Dear colleague,

A Faraday cup counts charge, while an implanted dose counts atoms per area. The seven problems below lead from the one to the other and end with a charge set point for your B$_{18}$H$_{22}^{+}$ implant.

These conventions hold throughout. The elementary charge $e$ is positive, and the charge state $q$ is a positive integer, so that one ion carries the charge $qe$. Each ion carries $n$ dopant atoms. The dose $D$ is the number of dopant atoms arriving per unit area; atoms that later leave the surface are not subtracted. The beam is parallel and strikes the wafer at normal incidence. The wafer and the cup aperture lie side by side in one plane, and the scan covers both.

\section*{Problem 1. From charge to atoms}

Ions of one species, all in charge state $q$, pass through an aperture of area $A$ and bring the total charge $Q$ with them. Find the mean dose over the aperture.

\textbf{Solution.} If $N$ ions pass, their charge is $Q=Nqe$, so $N=Q/(qe)$. They bring $nN$ dopant atoms. Division by the area gives
\begin{equation}
\bar D=\frac{nN}{A}=\frac{nQ}{qeA}.
\label{mean}
\end{equation}
The charge state stands in the denominator because a more highly charged ion brings more charge for the same atoms. The number $n$ stands in the numerator because each ion brings $n$ atoms.

Equation (\ref{mean}) is a mean over the aperture. It says nothing yet about a point on the wafer, where no charge is measured. The scan has to supply that link, and the next three problems derive it.

\section*{Problem 2. One pass of the beam}

The beam has the current density $j(x,y)$ about its own centre and the total current $I$. Its centre moves along the $x$ axis at constant speed $v$, starting and ending far outside the region of interest. Find the charge per area $g(y)$ left by one pass. Evaluate it for a round Gaussian beam of standard deviation $\sigma$.

\textbf{Solution.} At time $t$ the centre is at $x=vt$, so a fixed point $(x,y)$ receives the current density $j(x-vt,y)$. Take the pass as infinitely long and substitute $u=x-vt$:
\begin{equation}
g(y)=\int_{-\infty}^{\infty}j(x-vt,y)\,dt=\frac1v\int_{-\infty}^{\infty}j(u,y)\,du .
\label{pass}
\end{equation}
The position $x$ has dropped out, so the charge is uniform along the line whatever the shape of the beam. Integration over $y$ gives
\begin{equation}
\int_{-\infty}^{\infty}g(y)\,dy=\frac Iv .
\label{norm}
\end{equation}
For the Gaussian beam,
\begin{equation}
j(x,y)=\frac{I}{2\pi\sigma^2}\,e^{-(x^2+y^2)/(2\sigma^2)},
\qquad
g(y)=\frac{I}{v}\,\frac{e^{-y^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}.
\label{gauss}
\end{equation}
A pass in the opposite direction leaves the same charge, since the substitution then yields the same factor $1/v$ with $v$ as the speed.

\section*{Problem 3. Many lines}

Parallel lines follow one another at the pitch $p$, with the same current and speed on each. One complete set of lines is called a frame. Treat the set as infinite in $y$. Find the charge per area $S(y)$ after one frame of the Gaussian beam, and a pitch that keeps its relative deviation from the mean below a chosen bound $\eta$.

\textbf{Solution.} The lines add up to $S(y)=\sum_{k=-\infty}^{\infty} g(y-kp)$, which has the period $p$. Its Fourier coefficients are integrals over one period. The sum over $k$ joins these periods into one integral over the whole axis:
\begin{equation}
c_m=\frac1p\int_{-\infty}^{\infty}g(y)\,e^{-2\pi i m y/p}\,dy
=\frac{I}{vp}\,e^{-2\pi^2m^2\sigma^2/p^2}.
\label{coef}
\end{equation}
The coefficients for $m$ and $-m$ are equal and combine into cosines. With $z=e^{-2\pi^2\sigma^2/p^2}$ this gives
\begin{equation}
S(y)=\frac{I}{vp}\,[1+\varepsilon(y)],\qquad
\varepsilon(y)=2\sum_{m=1}^{\infty}z^{m^2}\cos\frac{2\pi m y}{p}.
\label{ripple}
\end{equation}
The mean charge per area is $I/(vp)$ and does not contain $\sigma$. The beam width enters through the ripple $\varepsilon$. All cosines equal 1 on a line centre, so the largest deviation is
\begin{equation}
\varepsilon_{\max}=2\sum_{m=1}^{\infty}z^{m^2}\le 2\sum_{m=1}^{\infty}z^{m}=\frac{2z}{1-z}.
\label{bound}
\end{equation}
The inequality follows from $m^2\ge m$ and $0<z<1$. It is therefore sufficient to require $2z/(1-z)\le\eta$, that is $z\le\eta/(2+\eta)$. Taking the logarithm and solving for the pitch,
\begin{equation}
p\le \pi\sigma\sqrt{\frac{2}{\ln(1+2/\eta)}} .
\label{pitch}
\end{equation}

As a model beam take an assumed $\sigma$ of 5~mm. For a bound $\eta$ of 1\,\%, equation (\ref{pitch}) allows a pitch up to 9.65~mm. Choose 8~mm. Equation (\ref{bound}) then gives a largest deviation of 0.090\,\%, which lies inside the bound.

The ripple rises steeply with the pitch, and at any given pitch it is larger for a narrower beam. The figure shows the largest deviation $\varepsilon_{\max}$, computed from the sum in (\ref{bound}), against $p$ for the model beam with $\sigma$ fixed at 5~mm and for two narrower beams. At the chosen pitch of 8~mm the model beam stays below the bound of 1\,\%, while both narrower beams exceed it.

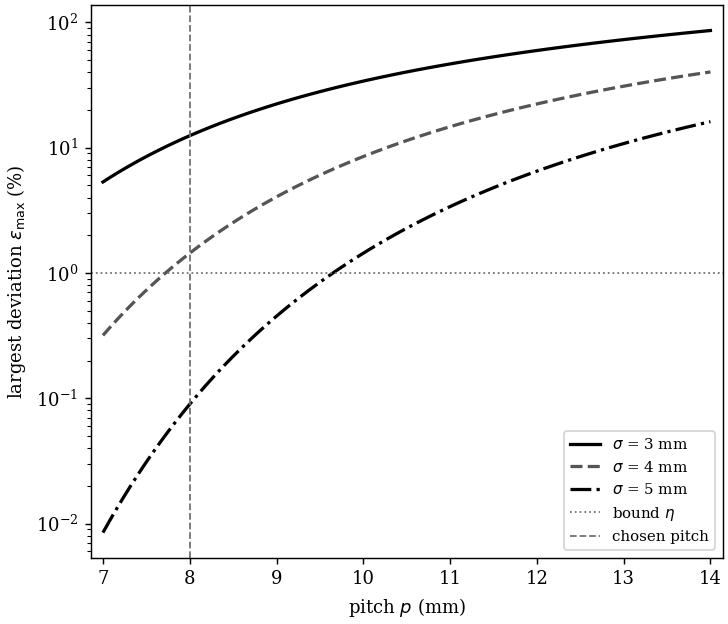

\section*{Problem 4. The aperture and the local dose}

The cup aperture is a rectangle of width $w$ along the lines and height $h=Kp$ across them, with $K$ a whole number. Find the charge it collects in one frame, and use it to express the dose at any point of the wafer. What happens if the true aperture area differs from the area entered in the controller?

\textbf{Solution.} Let the lower edge of the aperture be at an arbitrary height $y_0$. The charge passing through it is
\begin{equation}
Q=w\int_{y_0}^{y_0+Kp}S(y)\,dy=wKp\,\frac{I}{vp}=\frac{IA}{vp},
\qquad A=wKp .
\label{cup}
\end{equation}
Every cosine in $\varepsilon(y)$ integrates to zero over $K$ whole periods, so neither the ripple nor $y_0$ affects the reading. Hence $I/(vp)=Q/A$: the cup measures the very mean that the scan lays down on the wafer.

At height $y$ the number of ions per area is $S(y)/(qe)$, and each brings $n$ dopant atoms. With (\ref{ripple}) and (\ref{cup}),
\begin{equation}
D(y)=\frac{n\,S(y)}{qe}=\frac{nQ}{qeA}\,[1+\varepsilon(y)] .
\label{local}
\end{equation}
For a uniform scan, $\varepsilon=0$, the dose at every point is
\begin{equation}
D=\frac{nQ}{qeA}.
\label{result}
\end{equation}
The beam current, the speed, the pitch and the beam width have all dropped out. What remains is the charge, the area through which it was collected, and the two integers $n$ and $q$.

The area $A$ is that of the aperture, and neither the wafer area nor the beam spot may replace it. Suppose the controller holds the value $A$ while the opening really measures $(1+\alpha)A$. It stops at $Q=qeAD_{\rm set}/n$, and this charge is spread over the larger opening. The delivered dose is then
\begin{equation}
D=\frac{D_{\rm set}}{1+\alpha}.
\label{area}
\end{equation}
An aperture larger than its entered value therefore leads to an underdose.

\section*{Problem 5. Adding frames and stopping}

The target charge $Q^{*}$ takes several frames, all with their lines at the same positions. The current is constant within a frame and falls by the factor $\rho<1$ from each frame to the next. The first frame brings the charge $Q_1$ through the aperture. How many frames are needed, and how can the last one be run so that the total is $Q^{*}$ and the uniformity is kept?

\textbf{Solution.} Each frame obeys (\ref{local}) with its own charge and the same $\varepsilon(y)$. The doses add, so (\ref{local}) holds for the sum of the charges as well. This is why the integrated charge controls the dose even when the current drifts between frames. After $N$ full frames at speed $v$,
\begin{equation}
Q_{\rm tot}(N)=Q_1\sum_{k=0}^{N-1}\rho^{k}=Q_1\,\frac{1-\rho^{N}}{1-\rho}.
\label{geo}
\end{equation}
The target can be reached in a finite number of frames if $Q^{*}<Q_1/(1-\rho)$. The condition $Q_{\rm tot}(N)\ge Q^{*}$ becomes $\rho^N\le 1-(1-\rho)Q^{*}/Q_1$. Division by the negative number $\ln\rho$ reverses the inequality:
\begin{equation}
N\ge\frac{\ln\left[1-(1-\rho)Q^{*}/Q_1\right]}{\ln\rho}.
\label{frames}
\end{equation}
Take the smallest whole $N$ that satisfies it. Switching the beam off in the middle of the last frame would leave some lines unwritten. Run the complete frame at a higher speed instead. By (\ref{cup}) its charge is inversely proportional to the speed. At speed $v$ it would bring $Q_1\rho^{N-1}$, whereas the charge still missing is $Q^{*}-Q_{\rm tot}(N-1)$. The required speed is
\begin{equation}
v_N=v\,\frac{Q_1\rho^{N-1}}{Q^{*}-Q_{\rm tot}(N-1)} .
\label{last}
\end{equation}
The denominator is positive because $N-1$ frames fall short of the target. It does not exceed the numerator because $N$ full frames reach the target. Hence $v_N\ge v$.

\section*{Problem 6. When the reading is not the ion charge}

In (\ref{result}) $Q$ stands for the charge of the ions, with every arriving particle charged. Suppose now that a fraction $f$ of the particles is neutralised after the last deflection, so that these still reach their places with all $n$ dopant atoms. Suppose also that each arriving particle, charged or neutral, releases on average $\gamma$ electrons that escape from the cup for good. The controller uses its reading $Q_{\rm m}$ as if it were $Q$. Find the delivered dose.

\textbf{Solution.} Let $N_{\rm p}$ particles enter the cup. The charged ones bring $(1-f)N_{\rm p}qe$. The escaping electrons remove the charge $-\gamma N_{\rm p}e$, which raises the reading:
\begin{equation}
Q_{\rm m}=N_{\rm p}e\,[(1-f)q+\gamma].
\label{reading}
\end{equation}
The controller stops when $nQ_{\rm m}/(qeA)=D_{\rm set}$. The delivered dose is $D=nN_{\rm p}/A$. Dividing one by the other,
\begin{equation}
\frac{D}{D_{\rm set}}=\frac{1}{1-f+\gamma/q}.
\label{error}
\end{equation}
Lost electrons alone, $f=0$ and $\gamma>0$, give an underdose. Neutrals alone, $\gamma=0$ and $f>0$, give an overdose. The two errors cancel when $f=\gamma/q$, so a correct dose on one wafer does not prove that the cup retains its electrons. To deliver $D_{\rm set}$ in spite of both effects, let the controller stop at the reading
\begin{equation}
Q_{\rm m}^{*}=\frac{qeAD_{\rm set}}{n}\left(1-f+\frac{\gamma}{q}\right).
\label{setpoint}
\end{equation}

\section*{Problem 7. The B$_{18}$H$_{22}^{+}$ implant}

Your ions carry 18 boron atoms each and are singly charged. The target is a boron dose of 10~nm$^{-2}$. The aperture is 50~mm wide and 4 pitches high, with the pitch of 8~mm from Problem 3. The beam starts at 1~mA and is scanned at 20~m/s.

(a) Find the ion charge to be collected. (b) Plan the frames for an assumed current ratio $\rho$ of 0.995 between successive frames. (c) Find the dose error and the corrected reading for an assumed neutral fraction $f$ of 0.02 and an assumed electron loss $\gamma$ of 0.05 per particle. (d) Find the consequence of entering $n=1$, and the hydrogen dose that comes with the boron.

\textbf{Solution.} (a) With $q=1$ and $n=18$, equation (\ref{result}) reads
\begin{equation}
D_{\rm B}=\frac{18\,Q}{eA},\qquad Q^{*}=\frac{eAD_{\rm B}}{18}.
\label{boron}
\end{equation}
The aperture area is 16~cm$^2$, and the charge to be collected is $Q^{*}=$ 0.142~mC. The wafer then receives 0.556 clusters per nm$^2$.

(b) By (\ref{cup}) the first frame brings $Q_1=$ 0.0100~mC through the aperture, which corresponds to a boron dose of 0.702~nm$^{-2}$. The right-hand side of (\ref{frames}) is 14.7, so 15 frames are needed. The first 14 run at the normal speed and bring 0.136~mC. By (\ref{last}) the last frame runs at 27.1~m/s and supplies the rest.

As a check, add the frames on the wafer itself. Each brings $nI_k/(qev_kp)$ boron atoms per area, where $I_k$ and $v_k$ are its current and speed. The sum over all frames is 10~nm$^{-2}$, the target dose.

(c) If the controller stops when its uncorrected reading equals $Q^{*}$, equation (\ref{error}) gives $D/D_{\rm set}=$ 0.971. In this model the electron loss outweighs the neutrals, and the wafer is underdosed. The corrected stopping point from (\ref{setpoint}) is a reading of 0.147~mC.

(d) With $n=1$ in the controller, a constant beam current, and no neutrals or lost electrons, the implant would stop at $eAD_{\rm set}=$ 2.56~mC. That is the charge which singly charged ions with one boron atom each would need. The clusters would by then have delivered 180~nm$^{-2}$ of boron, 18 times the target.

The counting argument applies to hydrogen too, with 22 atoms per ion in place of 18. The arriving hydrogen dose is
\begin{equation}
D_{\rm H}=\frac{22\,Q^{*}}{eA}=\frac{22}{18}\,D_{\rm B},
\label{hydrogen}
\end{equation}
which is 12.2~nm$^{-2}$ for the correctly set implant.